Cohesive-zone toughness as the area under the traction law

STATEMENT

A mode I crack has a cohesive zone whose faces pull on each other with a normal traction σ(δ), where δ is the local opening. If δₜ is the opening at the trailing end of the zone, then

J = ∫₀^δₜ σ(δ) dδ. (1)

Let σ fall to zero for good at the opening δc. The trailing end separates fully when δₜ = δc, and the value of J at that moment is the toughness

Γ = ∫₀^δc σ(δ) dδ. (2)

Under small-scale conditions in a linear elastic, isotropic body in plane strain, the stress intensity factor at full separation is

Kc = √(E′Γ), E′ = E/(1 − ν²). (3)

The traction law enters Γ through its area alone. Kc contains the elastic stiffness E′ as well.

PREMISES AND CONVENTIONS

The crack lies in the plane y = 0 and points towards +x. The cohesive zone occupies −L < x < 0. Its leading end x = 0 has δ = 0, and its trailing end is x = −L. The faces at x < −L are free of traction. The opening is δ(x) = u_y(x, 0⁺) − u_y(x, 0⁻), and σ > 0 denotes a traction that resists opening.

(a) The problem is two-dimensional and static, with small strains and no body forces.
(b) The bulk is elastic, with energy density W(ε) and stress σᵢⱼ = ∂W/∂εᵢⱼ. Its properties do not vary with x, and it has no thermal or other stress-free strain.
(c) The traction depends on the current local opening, by the same law at every x. Shear traction on the crack plane is zero.
(d) At distance r from either end of the zone, rW and r|σᵢⱼ ∂uᵢ/∂x| tend to zero as r → 0.

Repeated indices are summed. For a contour C that runs counterclockwise from the lower to the upper traction-free face and encloses the zone,

J = ∫_C (W nₓ − Tᵢ ∂uᵢ/∂x) ds, Tᵢ = σᵢⱼnⱼ, (4)

where n is the normal pointing away from the enclosed region. J is an energy per unit crack area.

PROOF OF (1) AND (2)

Step 1: the closed contour. Let A be the material inside C, cut along the crack plane up to x = 0. Its boundary consists of C and the two crack faces. The divergence theorem turns the integral of (4) over this whole boundary into

∫_A [∂W/∂x − ∂(σᵢⱼ ∂uᵢ/∂x)/∂xⱼ] dA.

By (b), ∂W/∂x = σᵢⱼ ∂εᵢⱼ/∂x. Since σᵢⱼ is symmetric, this equals σᵢⱼ ∂²uᵢ/∂x∂xⱼ. The product rule gives the second term as

∂(σᵢⱼ ∂uᵢ/∂x)/∂xⱼ = (∂σᵢⱼ/∂xⱼ) ∂uᵢ/∂x + σᵢⱼ ∂²uᵢ/∂x∂xⱼ.

Equilibrium makes ∂σᵢⱼ/∂xⱼ zero, so the two terms cancel and the integral vanishes. Small circles that exclude the ends of the zone contribute nothing in the limit r → 0, by (d).

Step 2: the faces. On both faces nₓ = 0, so the W term drops out. The upper face has outward normal (0, −1) and T_y = −σ. It contributes +∫ σ (∂u_y⁺/∂x) dx. The lower face has normal (0, +1) and T_y = +σ, and contributes −∫ σ (∂u_y⁻/∂x) dx. Traction-free parts contribute zero. The sum over the faces is therefore ∫ σ (dδ/dx) dx from −L to 0.

Step 3: change of variable. The contributions of C and of the faces add to zero, hence

J = −∫₋L⁰ σ(δ(x)) (dδ/dx) dx.

Define Φ(δ) = ∫₀^δ σ(q) dq. The integrand is dΦ/dx, so J = Φ(δ(−L)) − Φ(δ(0)) = Φ(δₜ) − Φ(0) = Φ(δₜ). This is (1). Setting δₜ = δc gives (2).

PROOF OF (3)

Small-scale conditions mean the limit in which L is vanishingly small against the crack length and the distances to other boundaries. A circle of radius r can then be chosen with r large against L and small against those lengths. On it the fields are the mode I crack-tip fields with stress intensity factor K. Let μ = E/[2(1 + ν)], κ = 3 − 4ν and B = K/√(2πr), with θ measured from +x. The fields are

σₓₓ = B cos(θ/2) [1 − sin(θ/2) sin(3θ/2)]
σ_yy = B cos(θ/2) [1 + sin(θ/2) sin(3θ/2)]
σₓ_y = B cos(θ/2) sin(θ/2) cos(3θ/2)
uₓ = (K/2μ) √(r/2π) cos(θ/2) (κ − cos θ)
u_y = (K/2μ) √(r/2π) sin(θ/2) (κ − cos θ).

Step 4: the energy term. In plane strain

W = [(1 − ν)(σₓₓ² + σ_yy²) − 2νσₓₓσ_yy + 2σₓ_y²]/(4μ) = (B²/2μ) cos²(θ/2) [1 − 2ν + sin²(θ/2)].

With nₓ = cos θ and ds = r dθ, integration from −π to π gives

∫ W nₓ ds = K²(1 − 2ν)/(8μ),

because ∫ cos²(θ/2) cos θ dθ = π/2 and ∫ cos²(θ/2) sin²(θ/2) cos θ dθ = 0.

Step 5: the traction term. With n = (cos θ, sin θ), the tractions reduce to

Tₓ = (B/2) cos(θ/2) (3 cos θ − 1), T_y = (3B/2) cos(θ/2) sin θ.

Using ∂/∂x = cos θ ∂/∂r − (sin θ/r) ∂/∂θ,

∂uₓ/∂x = (B/2μ) cos(θ/2) [(κ − cos θ)/2 − sin²θ]
∂u_y/∂x = −(B/2μ) sin(θ/2) [(κ − cos θ)/2 + sin²θ].

Multiplying and collecting terms,

Tᵢ ∂uᵢ/∂x = (B²/2μ) [(κ − cos θ)(3cos²θ + cos θ − 2)/4 − sin²θ (1 + cos θ)/2].

The bracket integrates to −π(κ + 3)/4 = −π(3 − 2ν)/2, so ∫ Tᵢ (∂uᵢ/∂x) ds = −K²(3 − 2ν)/(8μ).

Step 6: the result. Subtracting the traction term from the energy term,

J = K²[(1 − 2ν) + (3 − 2ν)]/(8μ) = K²(1 − ν)/(2μ) = K²/E′. (5)

Step 1 applies to this circle, so (1) and (5) describe the same J. At δₜ = δc they give Kc²/E′ = Γ, which is (3).

INDEPENDENT CHECK: UNIFORM TRACTION

Take σ = σ₀ for 0 ≤ δ < δc. Equation (1) predicts δₜ = K²/(E′σ₀). The opening can also be found directly, without J.

For a semi-infinite crack in an infinite linear elastic plane, a pair of opening forces P per unit thickness at distance t behind the tip produces the stress intensity factor 2P/√(2πt). The opening it causes at distance s is (4P/πE′) ln|(√s + √t)/(√s − √t)|. The cohesive traction acts with the opposite sign.

Cancelling the singularity at the leading end requires

K = ∫₀ᴸ 2σ₀/√(2πt) dt = 2√2 σ₀√(L/π), so L = πK²/(8σ₀²). (6)

The remote field alone opens the crack by 8(K/E′)√(s/2π). At s = L this equals 16σ₀L/(πE′). With t = Lv², the cohesive traction reduces the opening there by

(4σ₀L/πE′) ∫₀¹ 2v ln[(1 + v)/(1 − v)] dv = 8σ₀L/(πE′),

since the integral equals 2. The difference is δₜ = 8σ₀L/(πE′) = K²/(E′σ₀), in agreement with (1).

NUMERICAL ILLUSTRATION: A MODEL EPOXY

Consider a crack in a model epoxy with a crazing traction σ₀ = 100 MPa. The assumed parameters are E = 3 GPa, ν = 0.35 and, for a uniform traction law, δc = 2 µm. Plane strain and small-scale conditions are premises.

The plane-strain modulus is E′ = 3.42 GPa. The area under the uniform law is

Γ = σ₀δc = 200 J/m²,

and (3) gives

Kc = √(E′Γ) = 0.827 MPa·√m.

By (6), the zone length at full separation is L = 26.9 µm. The small-scale premise therefore requires a crack length and distances to other boundaries that are large against this length.

Now replace the uniform law by linear softening, σ = σ₀(1 − δ/δc), with the same initial traction and an assumed δc of 4 µm. Its area is σ₀δc/2 = 200 J/m². The final opening has doubled, but Γ and Kc are unchanged because the area is the same.

δₜ, the opening at the trailing end, is the variable in the plot of J from (1) for both laws, with σ₀ = 100 MPa and δc = 2 µm (uniform) or 4 µm (linear softening). The uniform law gives a straight rise and linear softening a slower, curved one, but both curves level off at the same Γ = 200 J/m², each at its own δc.

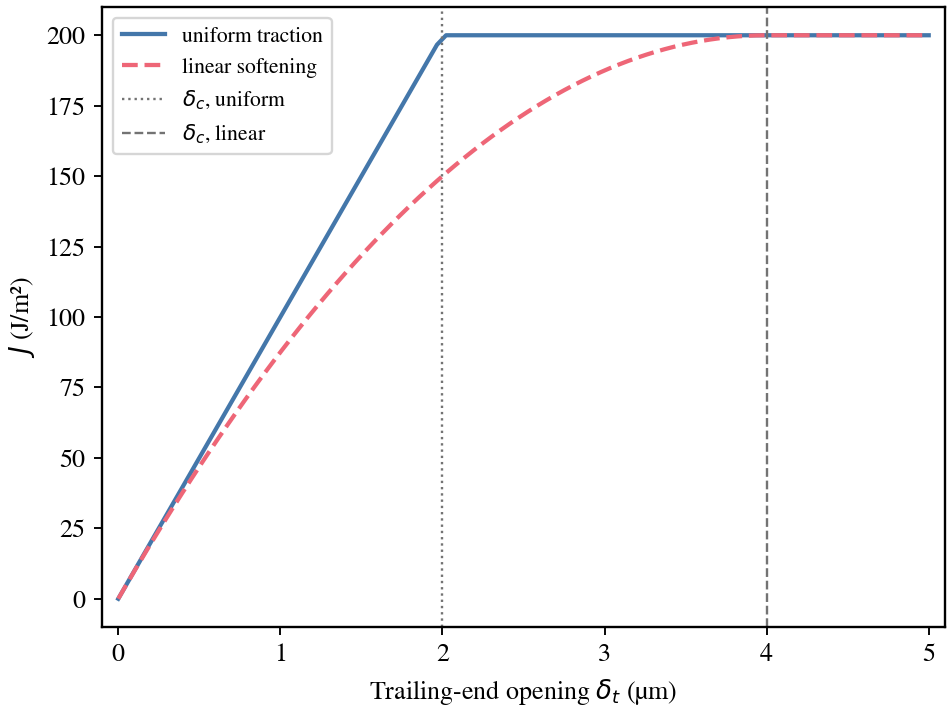

